\paragraph{At the law itself.}
A reactant of molecular mass \(m\) is dilute in a stationary carrier gas at uniform temperature \(T\). It diffuses steadily to a flat wall, where each arriving molecule is absorbed with probability \(s\), \(0<s\le 1\), whatever its velocity. The others return to the gas. In the approximation of either route below, the net flux \(J\), counted positive towards the wall, is
\begin{equation}
J=\frac{s}{1-s/2}\,\frac{n\bar v}{4},\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\label{law}
\end{equation}

\paragraph{At the symbol \(n\).}
Let \(z\) be the distance from the wall and \(N(z)\) the straight-line density profile of the diffusing reactant. Then \(n=N(0)\) is the value to which this line extrapolates at the wall.

\paragraph{At the factor \(1-s/2\).}
The uncorrected law \(J=s\,n\bar v/4\) takes \(n\bar v/4\) as the arrival rate. That is the one-way flux in a Maxwellian gas of density \(n\), which sends equal fluxes both ways and so carries no net flux. An absorbing wall draws a net flux, so the arrival rate \(\Gamma\) has to exceed the return rate by \(J\). The two routes below find the missing part of \(\Gamma\) by different methods.

\paragraph{At the collision model.}
Both routes use the same gas. Let \(u\) be the velocity component along the normal, positive towards the wall, with the Maxwellian weight
\begin{equation}
\phi(u)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/(2k_BT)} .
\end{equation}
Its half-range integrals are
\begin{equation}
\int_0^\infty\!\phi\,du=\frac12,\qquad
\int_0^\infty\!u\phi\,du=\frac{\bar v}{4},\qquad
\int_0^\infty\!u^2\phi\,du=\frac{k_BT}{2m}.
\label{half}
\end{equation}
Each reactant molecule collides with the carrier at a rate \(\nu\) independent of its speed, and leaves the collision with a fresh velocity drawn from the Maxwellian at \(T\). No gas-phase reaction creates or removes the reactant.

\paragraph{First route: two streams.}
Let \(f(z,u)\) be the density of molecules per unit \(u\). Since \(u\) points towards the wall, \(dz/dt=-u\), and the steady balance is
\begin{equation}
-u\,\frac{\partial f}{\partial z}=\nu\,(N\phi-f).
\label{kin}
\end{equation}
Take a half-range Maxwellian for each direction: \(f=A(z)\phi\) for \(u>0\) and \(f=B(z)\phi\) for \(u<0\). By (\ref{half}), density and flux are
\begin{equation}
N=\frac{A+B}{2},\qquad J=(A-B)\frac{\bar v}{4}.
\label{mom}
\end{equation}
Integrate (\ref{kin}) over \(u>0\), then over \(u<0\):
\begin{equation}
-\frac{\bar v}{4}\frac{dA}{dz}=\frac{\nu}{2}(N-A)=-\frac{\nu}{4}(A-B),
\end{equation}
\begin{equation}
\frac{\bar v}{4}\frac{dB}{dz}=\frac{\nu}{2}(N-B)=\frac{\nu}{4}(A-B).
\end{equation}
Both derivatives equal \(\nu(A-B)/\bar v\). Hence \(A-B\) is constant, \(J\) is constant, and
\begin{equation}
\frac{dN}{dz}=\frac{4\nu}{\bar v^2}\,J .
\end{equation}
The profile is straight right up to the wall, so in this route the extrapolated density and the local density at \(z=0\) coincide.

The wall returns the fraction \(1-s\) of the arrivals, so \(B(0)=(1-s)A(0)\). Equation (\ref{mom}) at \(z=0\) then gives
\begin{equation}
n=\left(1-\frac{s}{2}\right)A(0),\qquad J=s\,A(0)\,\frac{\bar v}{4}.
\end{equation}
Eliminating \(A(0)\) yields (\ref{law}). The correction thus converts \(n\) into \(A(0)\), the density parameter of the arriving stream.

\paragraph{Second route: counting last collisions.}
Write the profile as \(N(z)=n+gz\) and use it down to the wall. Every arriving molecule had a last collision at some distance \(z\). Collisions there send out \(\nu N(z)\phi(u)\,du\) molecules per unit volume and time with normal velocity in \(du\), and a fraction \(e^{-\nu z/u}\) of those with \(u>0\) reaches the wall without another collision. The arrival rate is therefore
\begin{equation}
\Gamma=\int_0^\infty\!du\,\phi(u)\int_0^\infty\!dz\,\nu\,(n+gz)\,e^{-\nu z/u}.
\end{equation}
The inner integral is \(nu+gu^2/\nu\), and with (\ref{half})
\begin{equation}
\Gamma=\frac{n\bar v}{4}+\frac{g\,k_BT}{2m\nu}.
\label{gam}
\end{equation}

The slope \(g\) follows from the same count at a plane \(z_0\) deep in the gas. In the limit \(\nu z_0/\bar v\to\infty\) no molecule comes straight from the wall. Molecules crossing towards the wall come from the denser side, and those crossing away from it come from the thinner side, where \(g\) enters with the opposite sign. The two crossing rates are
\begin{equation}
\frac{N(z_0)\bar v}{4}\pm\frac{g\,k_BT}{2m\nu},
\end{equation}
and their difference is the diffusive flux
\begin{equation}
J=\frac{k_BT}{m\nu}\,g .
\label{fick}
\end{equation}
In the steady state the same \(J\) enters the wall. Insert (\ref{fick}) in (\ref{gam}) and apply \(J=s\Gamma\):
\begin{equation}
J=s\left(\frac{n\bar v}{4}+\frac{J}{2}\right)
\quad\Longrightarrow\quad
J\left(1-\frac{s}{2}\right)=s\,\frac{n\bar v}{4},
\end{equation}
which is (\ref{law}) again. The missing part of the arrival rate is \(J/2\).

\paragraph{What the first route assumes.}
It fixes the shape of \(f\): a half-range Maxwellian in each direction, including the molecules returned by the wall. Equation (\ref{kin}) is then satisfied in its two half-range integrals, but not velocity by velocity. For \(u>0\) and \(J\neq0\) it would demand \(u=\bar v/2\). Because the arrivals keep a Maxwellian shape, a velocity-dependent sticking probability could be replaced by its flux-weighted mean, provided the returned stream remains Maxwellian.

\paragraph{What the second route assumes.}
It fixes the density profile: a straight line down to \(z=0\). The velocities of the returned molecules do not enter. The arrivals are distributed as \(u\phi(u)\,(n+Jmu/k_BT)\), a shape that depends on \(J\), so here a velocity-dependent \(s\) cannot in general be replaced by its Maxwellian flux-weighted mean. The straight line is not self-consistent at the wall. For \(s=1\) nothing returns, and the density of the arriving molecules at \(z=0\) is
\begin{equation}
\int_0^\infty\!\phi\left(n+\frac{Jmu}{k_BT}\right)du
=n\left(\frac12+\frac1\pi\right),
\end{equation}
or 0.818 times \(n\). In this route \(n\) is an extrapolated value and not the local density.

\paragraph{At the diffusivity.}
The first route gives \(D=\bar v^2/(4\nu)=2k_BT/(\pi m\nu)\), the second \(D=k_BT/(m\nu)\). The wall law is the same because in both routes the arrival rate is \(n\bar v/4+J/2\), by (\ref{mom}) in the first and by (\ref{gam}) and (\ref{fick}) in the second.

\paragraph{At ``a factor of two low''.}
At fixed \(n\) the ratio of the corrected to the uncorrected flux is \(1/(1-s/2)\), which is 2 at \(s=1\). If instead the density \(N_L\) is held at a distance \(L\), then \(J=D(N_L-n)/L\), and (\ref{law}) gives
\begin{equation}
J=\frac{N_L}{L/D+1/k},\qquad
\frac1k=\frac{4}{\bar v}\left(\frac1s-\frac12\right).
\label{series}
\end{equation}
The correction removes a resistance \(2/\bar v\) that does not depend on \(s\). At \(s=1\) the ratio of the fluxes becomes
\begin{equation}
\frac{L/D+4/\bar v}{L/D+2/\bar v},
\end{equation}
which is below 2 for every \(L>0\).

\paragraph{At silane on silicon.}
Take a model silane gas with \(m=\) 32.1 amu at 900 K, an assumed sticking coefficient of 0.00001, an assumed diffusivity of 0.1 m\(^2\)/s, and a partial pressure of 1 Pa held at \(L=\) 1 cm. The mean speed is 770 m/s. With \(\nu\) from the second route, \(\bar v/\nu\) is 0.331 mm, less than a tenth of \(L\).

Equation (\ref{series}) gives a flux of 0.155 molecules per nm\(^2\) and second. The density \(n\) lies 0.0193 per cent below \(N_L\). At fixed \(n\) the correction raises the flux by the fraction \(s/(2-s)\), here 5.00 parts per million. A fractional rise of 0.01 requires \(s=\) 0.0198.

For a model species with the same \(m\), \(D\) and \(L\) but \(s=1\), the correction multiplies the flux by 2 at fixed \(n\), and by 1.025 at fixed \(N_L\). If each absorbed molecule adds one silicon atom to a film of fixed atomic density, the growth rate is proportional to \(J\) and changes by the same factors.

The two curves run together at small \(s\) and part as \(s\) grows: at \(s=1\) the fractional rise of the flux due to the correction is 1 at fixed \(n\), but only 0.0253 at fixed \(N_L\). The rise is plotted against \(s\) for \(m=\) 32.1 amu, \(T=\) 900 K, \(D=\) 0.1 m\(^2\)/s and \(L=\) 1 cm, and the horizontal line marks a rise of 0.01.

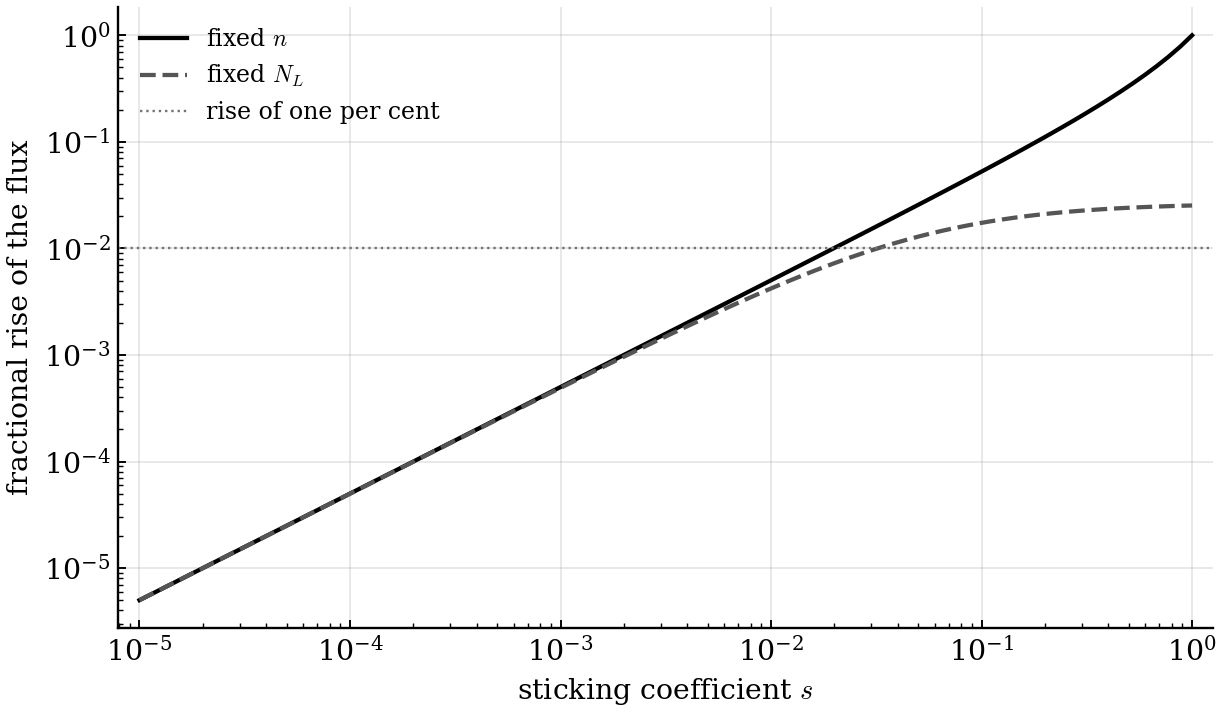

